# Random-bonding tetrahedra in a CVD oxynitride with $x$ = 1.0

## What I want to show

The film is a silicon oxynitride $\mathrm{SiO}_x\mathrm{N}_y$ grown by thermal CVD as a waveguide layer, with $x$ = 1.0. Both $x$ and $y$ are counted per silicon atom in the film, so they describe the solid and not the gas feed.

I take the network to be saturated. Each silicon has four bonds, each oxygen two and each nitrogen three, and every bond joins a silicon to an oxygen or a nitrogen. Counting the bonds per silicon from both sides gives

$$2x+3y=4,\qquad 0\le x\le 2 .$$

For the present film this fixes $y$ = 0.667.

Let $v$ be the number of oxygen bonds on a silicon atom, and $f_v$ the fraction of silicon atoms with that $v$. The claim for random bonding is

$$f_v=\binom{4}{v}\left(\frac{x}{2}\right)^{v}\left(1-\frac{x}{2}\right)^{4-v},\qquad v=0,\dots,4 .$$

I write $p=x/2$ throughout. Of the four bonds per silicon, $2x$ end on oxygen, so $p=2x/4$ is the oxygen share of the *bonds*. The oxygen share of the non-silicon *atoms* is a different number, $x/(x+y)$ = 0.600. Putting that into the binomial would demand 2.40 oxygen bonds per silicon, while the composition supplies $2x$ = 2.

The opposite limit is a film separated into $\mathrm{SiO_2}$ and $\mathrm{Si_3N_4}$, with interfaces left out of the count. The oxide uses two oxygens per silicon, so it holds a fraction $x/2=p$ of the silicon. The nitride uses $4/3$ nitrogens per silicon, so it holds $3y/4=1-p$. Hence

$$f_4^{\rm sep}=p,\qquad f_0^{\rm sep}=1-p,\qquad f_1^{\rm sep}=f_2^{\rm sep}=f_3^{\rm sep}=0 .$$

My first route counts static arrangements. My second follows a bond-exchange process in time and finds where it settles.

## Route 1: counting arrangements at fixed composition

**Setting up the count.** I take $N$ silicon atoms with $M=4N$ silicon valences. The oxygens offer $A=2xN$ bond ends and the nitrogens $B=3yN$. Saturation gives $A+B=M$, so every silicon valence is joined to one end. I label all ends and valences. There are then $M!$ ways to join them, and I give each the same weight.

**One silicon atom.** I pick one silicon and ask for $v$ oxygen bonds.

1. The valences that carry oxygen can be chosen in $\binom4v$ ways.
2. Distinct oxygen ends can be put on them in $A(A-1)\cdots(A-v+1)$ ways.
3. Distinct nitrogen ends can be put on the other $4-v$ valences in $B(B-1)\cdots(B-3+v)$ ways.
4. The remaining ends can be joined to the remaining valences in $(M-4)!$ ways.

A product with no factors counts as 1. With the falling factorial $(a)_n=a(a-1)\cdots(a-n+1)$ and $(a)_0=1$, division by $M!$ gives

$$f_v^{(N)}=\binom4v\frac{(A)_v\,(B)_{4-v}}{(M)_4}.$$

This is the hypergeometric distribution. The four bonds are still correlated here: an oxygen end used on one valence is missing from the supply for the next.

**The large film.** I now let $N$ grow at fixed $x$. There are four factors in the numerator and four in the denominator. Dividing each by $M$ and using

$$\frac AM=\frac{x}{2}=p,\qquad \frac BM=\frac{3y}{4}=1-p,$$

I find that the subtracted integers contribute terms of order $1/M$, which vanish. Therefore

$$f_v=\lim_{N\to\infty}f_v^{(N)}=\binom4v p^v(1-p)^{4-v}.$$

Without the factor $\binom4v$, the same limit says that a specified pattern of $v$ oxygens and $4-v$ nitrogens has probability $p^v(1-p)^{4-v}$. This is the product of the separate bond probabilities, so the four bonds have become statistically independent. Had I assumed independence at the start, this product and the count of patterns would have given the result at once.

**From a probability to a fraction.** So far I have the probability for one chosen silicon. All silicon atoms are equivalent in the count, so it is also the expected fraction. To see that the fraction in a single large film agrees, I call the realised fraction $F_v$, and $g_v$ the probability that two different silicons both have $v$ oxygens. Then

$$\langle F_v^2\rangle=\frac{f_v^{(N)}}{N}+\left(1-\frac1N\right)g_v .$$

The probability $g_v$ involves eight valences instead of four. The same division by $M$ gives $g_v\to f_v^2$. The variance of $F_v$ therefore tends to zero, and the realised fraction converges in probability to $f_v$.

**Ends that return to the same silicon.** The count admits arrangements in which two ends of one oxygen or nitrogen meet the same silicon. I check that they do not spoil the limit. Once one end is attached, a second end of the same atom has 3 free valences on that silicon among $M-1$ in all. An oxygen has one pair of ends and a nitrogen has three pairs, so the expected number of such pairs in the whole film is

$$\left(xN+3yN\right)\frac{3}{4N-1}\;\longrightarrow\;\frac{3(x+3y)}{4}=\frac{3(4-x)}{4}.$$

This stays finite while $N$ grows, so the expected share of silicon atoms involved goes to zero.

**A small cell as a check.** With 12 silicon atoms at $x$ = 1.0, the finite formula gives $f_2^{(N)}$ = 0.391, and the limit gives 0.375. The cell value lies higher: with a fixed supply, each oxygen placed makes the next one less likely, which here favours the balanced tetrahedron.

## Route 2: unbiased bond exchange

**The process.** Now I start from any saturated film of the given composition and let bonds trade partners. An elementary event takes two silicon valences and swaps the ends attached to them. If one held oxygen and the other nitrogen,

$$\mathrm{Si}_a\!-\!\mathrm O+\mathrm{Si}_b\!-\!\mathrm N\;\longrightarrow\;\mathrm{Si}_a\!-\!\mathrm N+\mathrm{Si}_b\!-\!\mathrm O .$$

Every atom keeps its number of bonds, so the film stays saturated and $x$ is conserved. I assign the same rate $k/M$ to every pair of valences, whatever they hold and wherever they sit. One valence has $M-1$ possible partners, so in a large film it takes part in swaps at the rate $k$. Thus $kt$ is the mean number of swaps per bond up to time $t$, swaps of like for like included.

**Rates for one tetrahedron.** I follow a silicon picked at random from the film. When it has $v$ oxygens, there are $B-(4-v)$ nitrogen bonds and $A-v$ oxygen bonds on the other silicons. Its rates are

$$v\to v-1:\quad \frac kM\,v\,(B-4+v),\qquad
v\to v+1:\quad \frac kM\,(4-v)(A-v).$$

They depend on the silicon's own $v$ and on the fixed totals, so I need no assumption about correlations between bonds. For large $M$ they become $k(1-p)v$ and $kp(4-v)$. With $f_{-1}=f_5=0$ the expected fractions obey

$$\frac{df_v}{dt}=k\Big[(1-p)(v+1)f_{v+1}+p(5-v)f_{v-1}-\big((1-p)v+p(4-v)\big)f_v\Big].$$

**Generating function.** I put the five fractions into one polynomial, $G(z,t)=\sum_v f_v(t)z^v$. Multiplying the rate equation by $z^v$ and summing gives

$$\frac{\partial G}{\partial t}=k(1-p)\sum_v v f_v\,(z^{v-1}-z^v)+kp\sum_v(4-v)f_v\,(z^{v+1}-z^v).$$

Since $\sum_v v f_v z^{v-1}=\partial G/\partial z$, this is

$$\frac{\partial G}{\partial t}=k(1-z)\left[(1-p+pz)\frac{\partial G}{\partial z}-4pG\right].$$

**All solutions.** I set $u=z-1$ and $w=1-p+pz=1+pu$, and try $T_j=u^jw^{4-j}$ for $j=0,\dots,4$. Its derivative gives

$$w\frac{\partial T_j}{\partial z}-4pT_j=j\,u^{j-1}w^{5-j}+(4-j)p\,T_j-4p\,T_j
=j\,u^{j-1}w^{4-j}(w-pu).$$

The last bracket equals 1. Multiplication by $k(1-z)=-ku$ leaves $-jk\,T_j$, so each $T_j$ decays as $e^{-jkt}$.

The lowest power of $u$ in $T_j$ is $u^j$, with coefficient 1. The five polynomials are therefore linearly independent and span all polynomials of degree up to four. Any starting film can be written as

$$G(z,t)=\sum_{j=0}^{4}c_j\,e^{-jkt}\,u^jw^{4-j}.$$

**Fixing the constants that matter.** Normalisation requires $G(1,t)=1$, hence $c_0=1$. The mean number of oxygen bonds is

$$\left.\frac{\partial G}{\partial z}\right|_{z=1}=4p+c_1e^{-kt}.$$

The composition sets this mean to $2x=4p$, so $c_1=0$. The other terms die out at the rate $2k$ or faster, and

$$G(z,t)\longrightarrow w^4=(1-p+pz)^4 .$$

The coefficient of $z^v$ is $\binom4v p^v(1-p)^{4-v}$. With $p=x/2$ this is the claimed distribution, reached from every saturated starting film of that composition.

**Starting from separated phases.** The two-population limit has $G(z,0)=1-p+pz^4$. The solution with this start is

$$G=p\left[w+(1-p)e^{-kt}u\right]^4+(1-p)\left[w-pe^{-kt}u\right]^4 .$$

Expanding the brackets produces terms of the form $e^{-jkt}u^jw^{4-j}$, so it solves the equation. At $t=0$ the brackets reduce to $z$ and 1, which gives the right start. The two brackets equal $1-a+az$ with

$$a_{\rm O}=p+(1-p)e^{-kt},\qquad a_{\rm N}=p\,(1-e^{-kt}),$$

for silicon atoms that began in oxide and in nitride. The fractions at time $t$ are therefore

$$f_v(t)=\binom4v\Big[p\,a_{\rm O}^v(1-a_{\rm O})^{4-v}+(1-p)\,a_{\rm N}^v(1-a_{\rm N})^{4-v}\Big].$$

## Numbers for the waveguide film

The middle column below uses an assumed mean of $kt$ = 1 swap per bond. It is a result of the exchange model. The outer columns follow from $x$ = 1.0 and the two limiting arrangements.

| Tetrahedron | $v$ | Separated | Partly exchanged | Random |
|---|---|---|---|---|
| $\mathrm{SiN_4}$ | 0 | 0.500 | 0.114 | 0.0625 |
| $\mathrm{SiON_3}$ | 1 | 0 | 0.245 | 0.250 |
| $\mathrm{SiO_2N_2}$ | 2 | 0 | 0.280 | 0.375 |
| $\mathrm{SiO_3N}$ | 3 | 0 | 0.245 | 0.250 |
| $\mathrm{SiO_4}$ | 4 | 0.500 | 0.114 | 0.0625 |

In the random film, a fraction 0.875 of the silicon has both kinds of neighbour. In the separated film that fraction is zero.

All three columns have the same mean, $\langle v\rangle=2x$, so the composition alone cannot tell them apart. The variance can. From the second derivative of $G$ at $z=1$ I get

$$\langle v^2\rangle-\langle v\rangle^2=x(2-x)\left(1+3e^{-2kt}\right)$$

for the film that started separated. It falls from $4x(2-x)$ to $x(2-x)$, a factor of four at any $x$ between 0 and 2. For the three columns the variances are 4, 1.41 and 1.

**Composition drift across a wafer.** Differentiating the logarithm of the random result gives

$$\frac{1}{f_v}\frac{df_v}{dx}=\frac{2(v-2x)}{x(2-x)}.$$

At $x=1$ this is $2(v-2)$. The balanced tetrahedron is then stationary to first order, while the share of $\mathrm{SiO_4}$ changes with a logarithmic slope of 4. Suppose the wafer edge has $x$ = 1.1 and the centre $x$ = 1.0. The full formula then takes $f_4$ from 0.0625 at the centre to 0.0915 at the edge, and $f_2$ from 0.375 to 0.368.

Each mixed tetrahedron has its largest share at $x=v/2$, where the mean number of oxygen bonds, $2x$, equals its own $v$. The curves give the random-bonding fractions $f_v$ for saturated films from pure nitride at $x=0$ to pure oxide at $x=2$. At $x=1$ the curve for $\mathrm{SiO_2N_2}$ is at its maximum, while the one for $\mathrm{SiO_4}$ is rising.

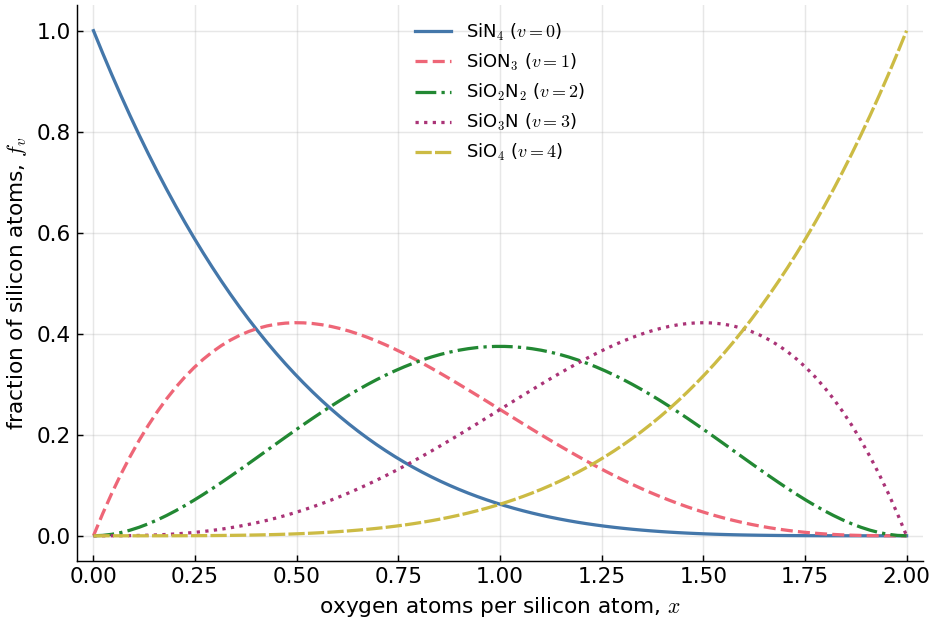

## What each route assumes

**Common to both.** The network is saturated, with bonds between silicon and oxygen or nitrogen alone. This gives $2x+3y=4$ and turns the composition into the bond share $p=x/2$. The film is large and has one value of $x$. Where $x$ varies over the wafer, the formula applies to each region that is uniform and still holds many silicon atoms.

**Route 1** assumes that every joining of bond ends to silicon valences has equal weight. Bond energies, ring sizes and distances do not enter the weight. It assumes nothing about how the film came to its arrangement. Independence of the four bonds comes out in the limit $N\to\infty$, and the realised fraction converges to the expected one.

**Route 2** assumes that bonds swap partners, that every pair of valences has the same swap rate, and that the process runs until $kt\gg1$. It does not assume equal weights for the arrangements or independent bonds. The starting film is free, apart from saturation and composition. The route as written gives expected fractions. If exchange stops early, the remaining terms $c_2,c_3,c_4$ keep a memory of the start, as in the middle column of the table.

**Where they meet at finite size.** I can also keep $M$ finite in the second route and wait for the stationary state. Since $v$ moves in steps of one, the flow between $v$ and $v+1$ must balance:

$$\frac{f_{v+1}}{f_v}=\frac{(4-v)(A-v)}{(v+1)(B-3+v)} .$$

The hypergeometric formula of the first route has this same ratio. For $A,B\ge4$ all five values of $v$ are connected, so the ratios and normalisation fix the distribution. The two sets of premises thus agree for a finite film, and both lead to the binomial with $p=x/2$ as the film becomes large.